\section*{Gas buried in an eroding ion-pump cathode}

\subsection*{Premises and claim}

An ion that strikes the cathode of a sputter-ion pump may come to rest below the surface, and it also removes metal that covers the ions which came before it. I want the amount of gas that the cathode holds when both processes run together. My setting is argon process gas, ionised in the pump and driven into a tantalum cathode.

I take a planar patch of a cathode that fills a half-space, with $N$ metal atoms per unit volume and no gas at time $t=0$. From then on it receives a constant flux $J$ of ions per unit area and time. I work from four premises.

\begin{enumerate}
\item[P1.] Each incident ion removes on average $Y>0$ metal atoms.
\item[P2.] A fraction $\eta$ of the incident ions comes to rest in the solid, and the rest is reflected at once. The stopping depth is measured along the normal from the surface above the ion, as it stands once the sputtering caused by the ion's own impact is over. Its mean over the stopped ions is finite and is called $R$.
\item[P3.] A stopped gas atom does not move relative to the metal, either by diffusion or by recoil. It returns to the gas phase when the surface reaches it, and not before.
\item[P4.] $N$, $Y$, $\eta$ and the distribution of stopping depths depend neither on time nor on the gas content.
\end{enumerate}

Let $Q(t)$ be the mean number of gas atoms held per unit area, and $\Gamma(t)$ the flux of buried atoms returning to the gas phase. Promptly reflected ions are not counted in $\Gamma$. Conservation of gas atoms reads
\begin{equation}
\frac{dQ}{dt}=\eta J-\Gamma .
\label{eq:balance}
\end{equation}
The first claim is that, as $t\to\infty$,
\begin{equation}
Q\to Q_\infty=\eta\,\frac{NR}{Y},\qquad \Gamma\to\eta J .
\label{eq:claim}
\end{equation}
The plateau is $NR/Y$ when every incident ion stops in the solid.

For the second claim I let metal sputtered elsewhere settle on the patch at a constant flux $D$ of atoms per unit area and time. This metal arrives free of gas, builds solid of the same density $N$, and obeys P1 to P4. I call burial \emph{lasting} if $dQ/dt$ tends to a positive limit while the gas concentration stays bounded. The claim is that lasting burial requires net deposition, $D>YJ$. In each route I first set $D=0$ and then restore it.

\subsection*{Route I: a transport equation behind a moving surface}

Here I treat the metal as a continuum and solve for the gas concentration at every depth. The patch loses $YJ$ metal atoms per unit area and time, so its surface recedes at the speed
\begin{equation}
v=\frac{YJ}{N}.
\label{eq:speed}
\end{equation}
Let $f(x)$ be the probability density of the stopping depth, normalised to one on $x\ge0$, and let
\begin{equation}
S(x)=\int_x^\infty f(x')\,dx'
\label{eq:tail}
\end{equation}
be the fraction of the stopped ions that lies deeper than $x$. This function falls from $S(0)=1$ to zero. Exchanging the order of integration, which is allowed because $f\ge0$, gives
\begin{equation}
\int_0^\infty S(x)\,dx=\int_0^\infty dx'\,f(x')\int_0^{x'}dx=R .
\label{eq:mean}
\end{equation}

I first use a coordinate $z$ fixed in the metal and pointing inward, so that the surface is at $z=vt$. By P3 the concentration $C(z,t)$ at a point still inside the solid changes through implantation and nothing else:
\begin{equation}
\frac{\partial C}{\partial t}=\eta J f(z-vt),\qquad z>vt .
\label{eq:lab}
\end{equation}
In terms of the depth $x=z-vt$ below the present surface, the concentration is $c(x,t)=C(x+vt,t)$. The chain rule gives $\partial_t c=\partial_t C+v\,\partial_x c$, and therefore
\begin{equation}
\frac{\partial c}{\partial t}-v\,\frac{\partial c}{\partial x}=\eta J f(x),\qquad c(x,0)=0 .
\label{eq:pde}
\end{equation}
In this frame the gas is carried toward the surface at the speed $v$. The characteristics leave the solid at $x=0$, so I impose no boundary condition there.

The element of metal that lies at depth $x$ at time $t$ lay at depth $x+v(t-t')$ at an earlier time $t'$. Integrating the source along this characteristic, and using $J/v=N/Y$, I get
\begin{equation}
c(x,t)=\eta J\int_0^t f\bigl(x+v(t-t')\bigr)\,dt'
=\frac{\eta N}{Y}\,\bigl[S(x)-S(x+vt)\bigr].
\label{eq:profile}
\end{equation}
The inventory is the integral of this profile over depth. The first term integrates $S$ from $0$ to infinity and the second integrates it from $vt$ to infinity, which leaves
\begin{equation}
Q(t)=\frac{\eta N}{Y}\int_0^{vt}S(x)\,dx .
\label{eq:inventory}
\end{equation}
By \eqref{eq:mean} the integral rises to $R$, so $Q\to\eta NR/Y$. This is the plateau in \eqref{eq:claim}.

The re-emitted flux is the gas contained in the metal that the surface sweeps away per unit time:
\begin{equation}
\Gamma(t)=v\,c(0,t)=\eta J\,\bigl[1-S(vt)\bigr].
\label{eq:release}
\end{equation}
Differentiating \eqref{eq:inventory} gives $dQ/dt=\eta J\,S(vt)$, so the two expressions together satisfy \eqref{eq:balance}, which I have not used in obtaining them. Since $S\to0$, re-emission rises to equal implantation and the net uptake goes to zero. If no ion stops deeper than some $x_{\max}$, this state is complete at $t=x_{\max}/v$. Otherwise it is approached asymptotically.

The time scale is the time needed to erode one mean depth,
\begin{equation}
\tau=\frac{R}{v}=\frac{NR}{YJ},\qquad Q_\infty=\eta J\tau .
\label{eq:tau}
\end{equation}
A larger flux shortens $\tau$ in inverse proportion and leaves the plateau unchanged. Because $S\le1$, equation \eqref{eq:inventory} also gives $Q\le\eta Jt$. In the limit where all ions stop at the single depth $R$, the function $S$ is a unit step: the inventory grows as $\eta Jt$ until $t=\tau$ and is constant afterwards.

The saturated profile follows from \eqref{eq:profile}:
\begin{equation}
c_\infty(x)=\frac{\eta N}{Y}\,S(x).
\label{eq:saturated}
\end{equation}
It takes its largest value at the surface, wherever $f$ has its peak, because metal arriving at the surface has passed through the whole implanted zone. The ratio of gas atoms to metal atoms there is $\eta/Y$. An ion that removes $Y$ metal atoms thus frees on average $\eta$ gas atoms, the number that it adds.

\paragraph{With deposition.}
The speed of recession becomes $v=(YJ-D)/N$, and \eqref{eq:pde} keeps its form. There are three cases.

For $D<YJ$ the speed is positive and the solution above holds with the prefactor $\eta J/v$ in place of $\eta N/Y$. The inventory saturates at
\begin{equation}
Q_\infty(D)=\frac{\eta JR}{v}=\frac{\eta NR}{Y-D/J}.
\label{eq:raised}
\end{equation}
Partial redeposition raises the plateau, but the net uptake still goes to zero.

For $D=YJ$ the surface stands still and $c=\eta Jt\,f(x)$. The concentration grows without bound, so this case fails my definition of lasting burial.

For $D>YJ$ the surface advances at the speed $w=(D-YJ)/N$. The characteristics now enter the solid at $x=0$, where the fresh metal sets $c(0,t)=0$. An element at depth $x$ has been collecting gas for the shorter of the times $t$ and $x/w$. Integration along its characteristic gives
\begin{equation}
c(x,t)=\frac{\eta J}{w}\,\Bigl[S\bigl(\max(x-wt,0)\bigr)-S(x)\Bigr].
\label{eq:growing}
\end{equation}
The first term in the bracket integrates over depth to $wt+R$ and the second to $R$. Since the bracket cannot exceed one,
\begin{equation}
Q(t)=\eta Jt,\qquad c\le\frac{\eta J}{w}=\frac{\eta NJ}{D-YJ}.
\label{eq:lasting}
\end{equation}
The uptake continues at a bounded concentration, with the gas stored in a layer that keeps thickening. Of the three cases, net deposition is the one that gives lasting burial.

\subsection*{Route II: the random lifetime of one buried atom}

I now start again from P1 to P4, with no concentration field and no surface speed. I follow a single gas atom, treat sputtering as a sequence of random events, and count the atoms that are still buried.

\paragraph{Counting the survivors.}
Let $T$ be the time from the arrival of a stopped ion to its release, and let $G(s)$ be the probability that $T>s$. Under constant conditions $G$ does not depend on the time of arrival. In an interval $dt'$ a mean number $\eta J\,dt'$ of ions stops per unit area, and each is still present at time $t$ with probability $G(t-t')$. Expectation values add even for correlated events, so it does not matter that neighbouring gas atoms may be freed together. With $s=t-t'$,
\begin{equation}
Q(t)=\eta J\int_0^t G(s)\,ds,\qquad \Gamma(t)=\eta J\,\bigl[1-G(t)\bigr],
\label{eq:count}
\end{equation}
where the second relation follows from the first and \eqref{eq:balance}.

The lifetime $T$ is the integral over $s\ge0$ of a variable that equals one while $T>s$ and zero afterwards. Taking the expectation of this statement shows that the integral of $G$ over all $s$ is the mean lifetime $\langle T\rangle$. Hence
\begin{equation}
Q_\infty=\eta J\,\langle T\rangle ,
\label{eq:little}
\end{equation}
which is Little's law: the mean stock is the rate of arrival times the mean stay.

\paragraph{The lifetime.}
I divide the cathode into columns of cross-section $a$, each a stack of single metal atoms. One atom occupies the volume $1/N$, so it takes up a height $d=1/(Na)$. By P1 a column loses atoms at the mean rate
\begin{equation}
\lambda=YJa .
\label{eq:rate}
\end{equation}
I take these losses to occur one at a time from the top of the column, as a Poisson process.

The \emph{cover} of a gas atom is the number of metal atoms above it in its column. Let $p_n$ be the probability that the cover is $n\ge1$ just after the ion has stopped, when the sputtering caused by its own impact is over. Later losses are taken to be independent of that arrival and of $n$. The depth is $nd$, so P2 becomes
\begin{equation}
R=\bar n\,d,\qquad \bar n=\sum_{n\ge1}n\,p_n .
\label{eq:cover}
\end{equation}
By P3 an atom with initial cover $n$ is still buried after a time $s$ if its column has lost fewer than $n$ atoms. The Poisson distribution then gives
\begin{equation}
G(s)=\sum_{n\ge1}p_n\sum_{k=0}^{n-1}\frac{(\lambda s)^k}{k!}\,e^{-\lambda s}.
\label{eq:survival}
\end{equation}
Each term of the inner sum has the same time integral, by Euler's integral for the factorial:
\begin{equation}
\int_0^\infty\frac{(\lambda s)^k}{k!}\,e^{-\lambda s}\,ds=\frac1\lambda .
\label{eq:euler}
\end{equation}
There are $n$ such terms, all positive, so I may integrate term by term and find
\begin{equation}
\langle T\rangle=\frac{\bar n}{\lambda}=\frac{R}{d}\,\frac{1}{YJa}=\frac{NR}{YJ}.
\label{eq:lifetime}
\end{equation}
The size of the column has cancelled. Inserting this in \eqref{eq:little} gives $Q_\infty=\eta NR/Y$. The function $G$ does not increase and has a finite integral, so it tends to zero, and \eqref{eq:count} gives $\Gamma\to\eta J$. Both parts of \eqref{eq:claim} are recovered.

By \eqref{eq:count}, $\Gamma/(\eta J)$ is the cumulative distribution of $T$, so the variance of $T$ measures how gradually re-emission sets in. At fixed $n$ the lifetime is a sum of $n$ independent exponential waiting times, with mean $n/\lambda$ and variance $n/\lambda^2$. If the stopping depth has a finite variance $\sigma^2=d^2\operatorname{Var}n$, the law of total variance gives $\operatorname{Var}T=(\operatorname{Var}n+\bar n)/\lambda^2$, or
\begin{equation}
\frac{\operatorname{Var}T}{\langle T\rangle^2}=\frac{\sigma^2}{R^2}+\frac{d}{R}.
\label{eq:variance}
\end{equation}

\paragraph{With deposition.}
Metal atoms now also land on the column, as an independent Poisson process of rate $\mu=Da$. The cover performs a random walk, stepping down at the rate $\lambda$ and up at the rate $\mu$. The gas atom is released when the cover first reaches zero.

I stop the walk provisionally at an upper level $M>n$, and call $h_n$ the probability that it reaches zero before $M$ when it starts from $n$. The next step is downward with probability $\lambda/(\lambda+\mu)$ and upward otherwise, so
\begin{equation}
(\lambda+\mu)\,h_n=\lambda\,h_{n-1}+\mu\,h_{n+1},\qquad h_0=1,\quad h_M=0 .
\label{eq:walk}
\end{equation}
With $\rho=\lambda/\mu=YJ/D$, the recurrence is solved by $1$ and $\rho^n$, or by $1$ and $n$ when $\rho=1$. The boundary values select
\begin{equation}
h_n=\frac{\rho^n-\rho^M}{1-\rho^M}\quad(\rho\ne1),\qquad h_n=1-\frac nM\quad(\rho=1).
\label{eq:ruin}
\end{equation}
Letting $M\to\infty$ gives the probability that the atom is ever released. It is one for $\rho\ge1$ and $\rho^n$ for $\rho<1$. According to \eqref{eq:count} the net uptake is $\eta J\,G(t)$, and $G(t)$ tends to the probability of never being released. Therefore
\begin{equation}
\lim_{t\to\infty}\frac{dQ}{dt}=
\begin{cases}
0, & D\le YJ,\\[4pt]
\eta J\,\Bigl[1-\sum_{n\ge1}p_n\,(YJ/D)^n\Bigr], & D>YJ .
\end{cases}
\label{eq:threshold}
\end{equation}
A positive limit requires net deposition, which is the second claim.

To get the plateau for $D<YJ$, I need the mean time $\theta_n$ until the walk reaches either $0$ or $M$. The mean wait for the next step is $1/(\lambda+\mu)$, so
\begin{equation}
(\lambda+\mu)\,\theta_n=1+\lambda\,\theta_{n-1}+\mu\,\theta_{n+1},\qquad \theta_0=\theta_M=0 .
\label{eq:wait}
\end{equation}
A particular solution is $n/(\lambda-\mu)$. Adding the multiple of $1-h_n$ that meets the condition at $M$ gives
\begin{equation}
\theta_n=\frac{n-M(1-h_n)}{\lambda-\mu}\;\longrightarrow\;\frac{n}{\lambda-\mu}\qquad(M\to\infty,\ \lambda>\mu),
\label{eq:drift}
\end{equation}
because $1-h_n=(\rho^n-1)/(\rho^M-1)$ falls exponentially with $M$. Averaging over $p_n$ gives $\langle T\rangle=NR/(YJ-D)$, and \eqref{eq:little} then reproduces \eqref{eq:raised}.

\subsection*{Numbers for a model cathode}

I represent argon ions in tantalum by a model with the assumed parameters $N=55\,\mathrm{nm^{-3}}$, $R=3\,\mathrm{nm}$, $Y=2$ and $\eta=0.8$. The numbers below belong to this model. Singly charged ions at a current density of $0.1\,\mathrm{A\,m^{-2}}$ supply $J=0.624\,\mathrm{nm^{-2}\,s^{-1}}$. Equations \eqref{eq:speed} and \eqref{eq:tau} give $v=0.0227\,\mathrm{nm\,s^{-1}}$, $\tau=132\,\mathrm{s}$ and $Q_\infty=66\,\mathrm{nm^{-2}}$. On an eroding area $A=10\,\mathrm{cm^2}$, this inventory corresponds to an ideal-gas quantity $Q_\infty Ak_BT_{\mathrm{gas}}=273\,\mathrm{Pa\,cm^3}$ at $T_{\mathrm{gas}}=300\,\mathrm{K}$.

For the approach to saturation in Route I, I assume the depth distribution
\begin{equation}
f(x)=\frac{4x}{R^2}\,e^{-2x/R},\qquad S(x)=\Bigl(1+\frac{2x}{R}\Bigr)e^{-2x/R},
\label{eq:model}
\end{equation}
which is normalised and has mean $R$. With $u=t/\tau$, equations \eqref{eq:inventory} and \eqref{eq:release} become
\begin{equation}
\frac{Q}{Q_\infty}=1-(1+u)\,e^{-2u},\qquad \frac{\Gamma}{\eta J}=1-(1+2u)\,e^{-2u}.
\label{eq:curves}
\end{equation}

\begin{center}
\begin{tabular}{cccc}
\hline
$u$ & $t$ (s) & $Q$ ($\mathrm{nm^{-2}}$) & $\Gamma/(\eta J)$\\
\hline
$1/2$ & $66.1$ & $29.6$ & $0.264$\\
$1$ & $132$ & $48.1$ & $0.594$\\
$2$ & $264$ & $62.4$ & $0.908$\\
$4$ & $529$ & $65.9$ & $0.997$\\
\hline
\end{tabular}
\end{center}

The net uptake has fallen to one hundredth of its initial value after $439\,\mathrm{s}$. Returning half of the sputtered metal, $D=YJ/2$, raises the plateau to $132\,\mathrm{nm^{-2}}$. A patch with $D=2YJ$ has no plateau: by \eqref{eq:lasting} it holds $27.2$ times the saturated inventory of the patch without deposition after $3600\,\mathrm{s}$.

The inventory $Q$ from Route I is plotted against time for these three deposition fluxes, with the depth distribution \eqref{eq:model} and the ion flux held at $J=0.624\,\mathrm{nm^{-2}\,s^{-1}}$. All three curves start with the slope $\eta J$, but only the patch with net deposition, $D=2YJ$, keeps it. Without deposition the inventory levels off at $66\,\mathrm{nm^{-2}}$ within a few times $\tau$, and $D=YJ/2$ doubles both the plateau and the time needed to approach it.

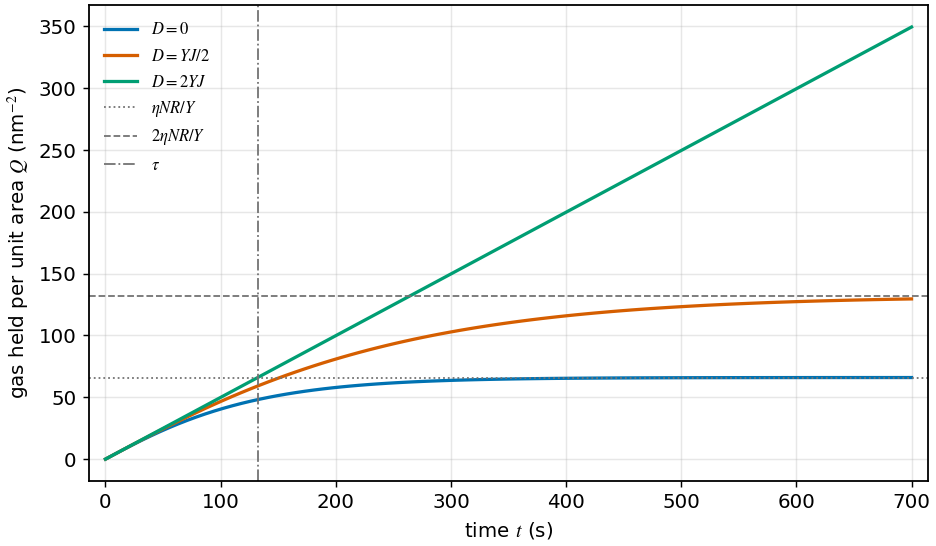

For Route II I assume a height $d=0.25\,\mathrm{nm}$ per atom and a single initial cover $n=R/d=12$. Although $\sigma=0$, equation \eqref{eq:variance} gives the lifetime a standard deviation of $0.289\,\tau$. At $D=2YJ$ the share of the stopped atoms that is ever released is $\rho^n$, or $0.0244$ per cent.

\subsection*{What each route assumes}

\paragraph{Both routes.}
Both rest on P1 to P4 and on a cathode that is never eroded through. Neither needs a particular shape of the depth distribution for the plateau, which depends on it through the mean $R$ alone. For $D=0$, equation \eqref{eq:saturated} fixes the range over which P4 must hold: up to a ratio of gas to metal of $\eta/Y$, which is $0.40$ in the model. This ratio does not contain $J$, so lowering the current does not relax the premise.

For $D=0$ the constancy of $J$ can be dropped in both. Dividing \eqref{eq:pde} by $J(t)$ turns it into an equation with constant coefficients in the fluence $\Phi=\int_0^t J\,dt'$. Likewise the losses from a column form a Poisson process of constant rate $Ya$ per unit fluence. In either route the inventory is then a function of $\Phi$ with the same limit.

\paragraph{Route I.}
This route assumes that depth is a continuous variable and that the surface stays plane and moves at a definite speed. All atoms at depth $x$ are therefore released together, after the time $x/v$. The relative variance of the lifetime is then $\sigma^2/R^2$, which is \eqref{eq:variance} without its last term. Erosion and deposition enter through their difference, so an advancing surface never uncovers anything. To exclude the balanced case $D=YJ$, the route needs the requirement that the concentration stay bounded. In return it gives the whole depth profile at every time in closed form.

\paragraph{Route II.}
The counting law \eqref{eq:little} needs a constant arrival rate and a lifetime distribution with finite mean that is the same for all arrival times. The evaluation of that mean adds the column model. The columns may develop different heights, but their rates and the probabilities $p_n$ must not depend on those heights, and a gas atom must leave through the top of its own column. The density enters when the cover is converted to a depth: in $Q_\infty=\eta\bar n/(Ya)$, the ratio $\bar n/a=NR$ is the mean number of metal atoms per unit area above a newly stopped ion.

The removal of atoms one at a time is a real premise. If each event removed $m$ atoms from the column, at the event rate $\lambda/m$, an atom with cover $n$ would stay for a mean time $m\lceil n/m\rceil/\lambda$. This lies between $n/\lambda$ and $(n+m-1)/\lambda$, so the plateau would lie between $\eta NR/Y$ and $\eta N[R+(m-1)d]/Y$.

The immobility in P3, on the other hand, can be weakened. Let the gas atom also hop one place up or down, each at a constant rate $\kappa$, and leave when its cover reaches zero. The rates of the walk become $\lambda+\kappa$ and $\mu+\kappa$. Their difference is unchanged, so by \eqref{eq:drift} the plateau in the half-space is unchanged, and by \eqref{eq:ruin} permanent retention still requires $\mu>\lambda$.

Route II needs no bound on the concentration to exclude $D=YJ$, since the fluctuations of the cover then release each atom with probability one. For $D>YJ$ the same fluctuations release the share $\rho^n$ that Route I retains. This share and the term $d/R$ in \eqref{eq:variance} both vanish as $d\to0$ at fixed stopping depth. The plateau $\eta NR/Y$ and the threshold $D=YJ$ are the same in the two routes for every $d>0$.